# Limits and scaling of the Doniach–Šunjić line

**Premises.** A photoelectron leaves a metal at zero temperature and loses an energy $\omega\ge 0$ to electron–hole pairs excited by the sudden core hole. The loss follows a power law without upper cutoff,

$$p(\omega)=\frac{\omega^{\alpha-1}}{\Gamma(\alpha)\,\xi^{\alpha}},\qquad 0<\alpha<1,$$

where the energy $\xi$ fixes the norm. The core-hole lifetime adds a Lorentzian of half width at half maximum $\gamma$, and there is no instrument broadening. The kinetic energy $\varepsilon$ is counted from the no-loss threshold, so losses lie at $\varepsilon<0$.

The numbers below belong to a model core level in a metal interconnect line, with assumed $\alpha=$ 0.20, $\gamma=$ 0.05 eV and $\xi=$ 5 eV.

## 1. Dimensions first

The intensity is

$$I(\varepsilon)=\int_0^\infty p(\omega)\,\frac{\gamma/\pi}{(\varepsilon+\omega)^2+\gamma^2}\,d\omega .$$

**Predict:** how does $\gamma$ enter once $x=\varepsilon/\gamma$ is held fixed?

Substitute $\omega=\gamma t$. The power law supplies $\gamma^{\alpha-1}$, the Lorentzian $\gamma^{-1}$ and the measure $\gamma$, so

$$I(\varepsilon)=\frac1\gamma\left(\frac{\gamma}{\xi}\right)^{\alpha}F_\alpha(x).$$

Peak shift and width are therefore proportional to $\gamma$, and the peak height to $\gamma^{\alpha-1}$. The parameter $\xi$ changes the height and leaves the shape alone. Doubling $\gamma$ in the model multiplies the height by 0.574, whereas a Lorentzian of fixed area would be halved.

## 2. The scaling function

The Lorentzian is $\pi^{-1}\,\mathrm{Im}\,(\omega+z)^{-1}$ with $z=\varepsilon-i\gamma$. For positive $z$, the substitution $\omega=zt$ gives a beta integral,

$$\int_0^\infty\frac{\omega^{\alpha-1}}{\omega+z}\,d\omega=\frac{\pi z^{\alpha-1}}{\sin\pi\alpha},$$

and analytic continuation extends it to $|\arg z|<\pi$.

**Predict:** which angle describes the position on the line?

Write $x=\cot\theta$ with $0<\theta<\pi$, that is $\theta=\pi/2-\arctan x$. Then $\arg z=-\theta$. With $\Gamma(\alpha)\Gamma(1-\alpha)=\pi/\sin\pi\alpha$,

$$F_\alpha=\frac{\Gamma(1-\alpha)}{\pi}\,h(x),\qquad h(x)=\frac{\sin[(1-\alpha)\theta]}{(1+x^2)^{(1-\alpha)/2}} .$$

Since $\sin[(1-\alpha)\theta]=\cos[\pi\alpha/2+(1-\alpha)\arctan x]$, this is the Doniach–Šunjić form

$$I(\varepsilon)=\frac{\Gamma(1-\alpha)}{\pi\,\xi^\alpha}\,
\frac{\cos\left[\frac{\pi\alpha}{2}+(1-\alpha)\arctan\frac{\varepsilon}{\gamma}\right]}{(\varepsilon^2+\gamma^2)^{(1-\alpha)/2}} .$$

## 3. The maximum

Because $1+x^2=1/\sin^2\theta$, we have $h=\sin[(1-\alpha)\theta]\,\sin^{1-\alpha}\theta$.

**Predict:** set the logarithmic derivative to zero. What condition on $\theta$ results?

The condition $\cot[(1-\alpha)\theta]+\cot\theta=0$ means $\sin[(2-\alpha)\theta]=0$. Its single root in $0<\theta<\pi$ is $\theta_m=\pi/(2-\alpha)$, so

$$\varepsilon_m=\gamma\cot\frac{\pi}{2-\alpha},\qquad h_m=\sin^{2-\alpha}\frac{\pi}{2-\alpha}.$$

The height follows from $(1-\alpha)\theta_m=\pi-\theta_m$. As $\theta_m>\pi/2$, the maximum lies at lower kinetic energy than the threshold. The two ends of the range of $\alpha$ give

$$\frac{\varepsilon_m}{\gamma}=-\frac{\pi\alpha}{4}\left(1+\frac{\alpha}{2}+\dots\right)\quad(\alpha\to0),$$

$$\frac{\varepsilon_m}{\gamma}=-\frac{1}{\pi\delta}\,(1+\delta+\dots)\quad(\delta=1-\alpha\to0).$$

## 4. Small and large $|\varepsilon|/\gamma$

All expansions in $x$ come from $h=\mathrm{Im}\,(x-i)^{\alpha-1}$. Its branch points lie at distance 1 from the origin of the complex $x$ plane (the conjugate one enters through the imaginary part). The central series thus converges for $|x|<1$ and the tail series for $|x|>1$, which puts their crossover at $|\varepsilon|=\gamma$.

**Centre, $|\varepsilon|\ll\gamma$.** This is also the large-$\gamma$ regime at fixed $\varepsilon$:

$$h=\cos\frac{\pi\alpha}{2}-(1-\alpha)\sin\frac{\pi\alpha}{2}\,x-\frac{(1-\alpha)(2-\alpha)}{2}\cos\frac{\pi\alpha}{2}\,x^2+\dots$$

**Predict:** which side of the line keeps its intensity when $\gamma\to0$ at fixed $\varepsilon$?

**High kinetic energy, $\varepsilon\gg\gamma$.** The imaginary part starts at first order in $1/x$:

$$h=(1-\alpha)\,x^{\alpha-2}\left[1-\frac{(2-\alpha)(3-\alpha)}{6x^2}+\dots\right].$$

In $I$ this wing is proportional to $\gamma$ and vanishes with it.

**Low kinetic energy, $\varepsilon\ll-\gamma$.** Now $z$ has an argument near $-\pi$, and the imaginary part starts at zeroth order:

$$I=\frac{|\varepsilon|^{\alpha-1}}{\Gamma(\alpha)\xi^\alpha}\left[1+(1-\alpha)\cot(\pi\alpha)\frac{\gamma}{|\varepsilon|}+\dots\right].$$

The leading term is the original power law and survives $\gamma\to0$. The first correction changes sign at $\alpha=1/2$. In the model it equals one tenth at $|\varepsilon|=$ 0.551 eV.

## 5. Where the asymmetry takes over

Define the crossover distance $y_2\gamma$ by $h(-y_2)=2h(y_2)$: the low-energy side is twice as intense as the high-energy side.

**Predict:** does $y_2$ grow or shrink as $\alpha\to0$?

Let $b=(1-\alpha)\arctan(1/y)$. The denominators cancel, and the ratio of the two sides is

$$\frac{h(-y)}{h(y)}=\frac{\sin[(1-\alpha)\pi-b]}{\sin b}=\sin(\pi\alpha)\cot b+\cos(\pi\alpha).$$

It rises steadily from 1 at $y=0$ without bound, so there is one crossover:

$$y_2=\cot\left[\frac{1}{1-\alpha}\arctan\frac{\sin\pi\alpha}{2-\cos\pi\alpha}\right]
=\frac{1-\alpha+\dots}{\pi\alpha}\quad(\alpha\to0).$$

The crossover moves outward as $1/\alpha$. In the model, $y_2=$ 1.55, or 77.5 meV from threshold.

## 6. Small $\alpha$: almost a Lorentzian

**Predict:** can the first-order correction in $\alpha$ stay small at every $x$?

Differentiating $h$ with respect to $\alpha$ at $\alpha=0$ gives

$$h=\frac{1-\alpha\,q(x)+\dots}{1+x^2},\qquad q(x)=x\theta-\frac12\ln(1+x^2).$$

For $x\to-\infty$, $\theta\to\pi$ and $-\alpha q$ grows as $\pi\alpha|x|$. The expansion therefore fails at $|x|\sim1/(\pi\alpha)$, the same scale as $y_2$. The limits $\alpha\to0$ and $\varepsilon\to-\infty$ do not commute.

The full width at half maximum $W$ follows from the same expansion. The peak value $h_m$ differs from 1 at second order in $\alpha$. The Lorentzian has slopes $\mp1/2$ at $x=\pm1$, so its half-height points move by $\mp\alpha q(\pm1)$. Here $q(1)=\pi/4-\frac12\ln2$ and $q(-1)=-3\pi/4-\frac12\ln2$, hence

$$\frac{W}{\gamma}=2+\alpha\left(\frac{\pi}{2}+\ln2\right)+\dots$$

The height has another small parameter, because $(\gamma/\xi)^\alpha=e^{-\alpha\ln(\xi/\gamma)}$. For $\xi>\gamma$ its crossover is at $\alpha\ln(\xi/\gamma)=1$. In the model this product is 0.921, so the height factor cannot be replaced by 1.

## 7. $\alpha$ close to 1: a blurred step

**Predict:** what does $p(\omega)$ become at $\alpha=1$, and what does a Lorentzian do to it?

The power law becomes a step. With $\delta=1-\alpha$ and $C$ Euler's constant, the expansion at fixed $x$ is

$$F_\alpha=\frac{\theta}{\pi}\left[1-\delta\left(C+\frac12\ln(1+x^2)\right)+\dots\right].$$

The leading term is $\frac12-\frac1\pi\arctan x$, a step blurred over $\gamma$. The correction becomes of order one at $\ln|x|\sim1/\delta$, so the step decays over an exponentially large range.

The width shows this. The upper half-height point tends to $x=0$, while the lower one lies far in the tail, where $h\simeq\sin(\pi\delta)\,|x|^{-\delta}$. Equating this to $h_m/2$ gives

$$\ln|x_-|=\frac{\ln2+\ln\sin(\pi\delta)-\ln h_m}{\delta}=\frac{\ln2}{\delta}-\ln(\pi\delta)+1+O(\delta),$$

and therefore

$$\frac{W}{\gamma}\simeq\frac{e\,2^{1/\delta}}{\pi\delta}\qquad(\delta\to0).$$

How does the line change on the way from a Lorentzian to a blurred step? The plot shows the intensity relative to its maximum, $h/h_m$, against $\varepsilon/\gamma$ for four fixed values of $\alpha$, among them the model's $\alpha=$ 0.20. As $\alpha$ grows, the maximum moves to lower kinetic energy and the tail on that side rises, until at the largest $\alpha$ shown it stays above half height to the edge of the plot.

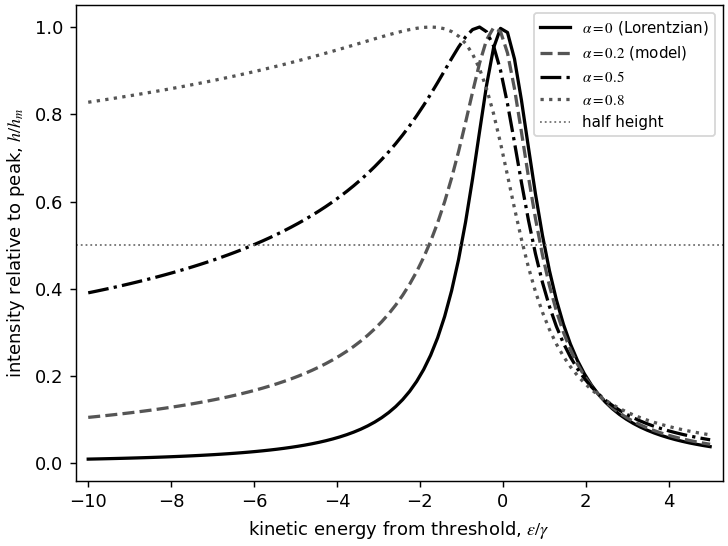

## 8. The area that never settles

**Predict:** integrate the low-energy tail. Does the total intensity converge?

Let $A(\Lambda)$ be the intensity integrated over $\varepsilon>-\Lambda$. Since $z^\alpha/\alpha$ is a primitive of $z^{\alpha-1}$, and its imaginary part vanishes as $\varepsilon\to+\infty$,

$$A(\Lambda)=\frac{\Gamma(1-\alpha)}{\pi\alpha}\left(\frac{\Lambda^2+\gamma^2}{\xi^2}\right)^{\alpha/2}\sin\left[\alpha\left(\pi-\arctan\frac{\gamma}{\Lambda}\right)\right].$$

For $\Lambda\gg\gamma$ this becomes

$$A(\Lambda)=\frac{(\Lambda/\xi)^\alpha}{\Gamma(1+\alpha)}\left[1-\alpha\cot(\pi\alpha)\frac{\gamma}{\Lambda}+\dots\right],$$

which grows without limit. An area needs a stated window. Extending the model window from 1 eV to 2.00 eV multiplies the area by 1.16.

The divergence also bounds the premise. The integral of $p$ from 0 to $\Omega$ is $(\Omega/\xi)^\alpha/\Gamma(1+\alpha)$, which reaches 1 at

$$\Omega_1=\xi\,[\Gamma(1+\alpha)]^{1/\alpha}.$$

A loss distribution of unit total probability cannot follow this power law beyond $\Omega_1$.

## 9. Numbers for the model line

**Predict:** will the first-order width be too small or too large at this $\alpha$? Then read the table.

| Quantity | Value |
|---|---|
| Peak position $\varepsilon_m$ | −8.82 meV |
| Peak position, first order in $\alpha$ | −7.85 meV |
| Full width $W$, from the half-height roots | 134 meV |
| Full width, first order in $\alpha$ | 123 meV |
| Peak intensity $I(\varepsilon_m)$ | 2.87 eV⁻¹ |
| Area for $\Lambda=$ 1 eV | 0.779 |
| Area for $\Lambda=$ 2.00 eV | 0.901 |
| Bound $\Omega_1$ on the power law | 3.26 eV |

The first-order width is too small. Both windows end below $\Omega_1$.

**Last check:** $\gamma$ doubles while $\alpha$ and $\xi$ stay fixed. Which entries double? The peak position and the width do, in both versions, because each is $\gamma$ times a function of $\alpha$. The bound $\Omega_1$ stays where it is, because $\gamma$ does not enter it.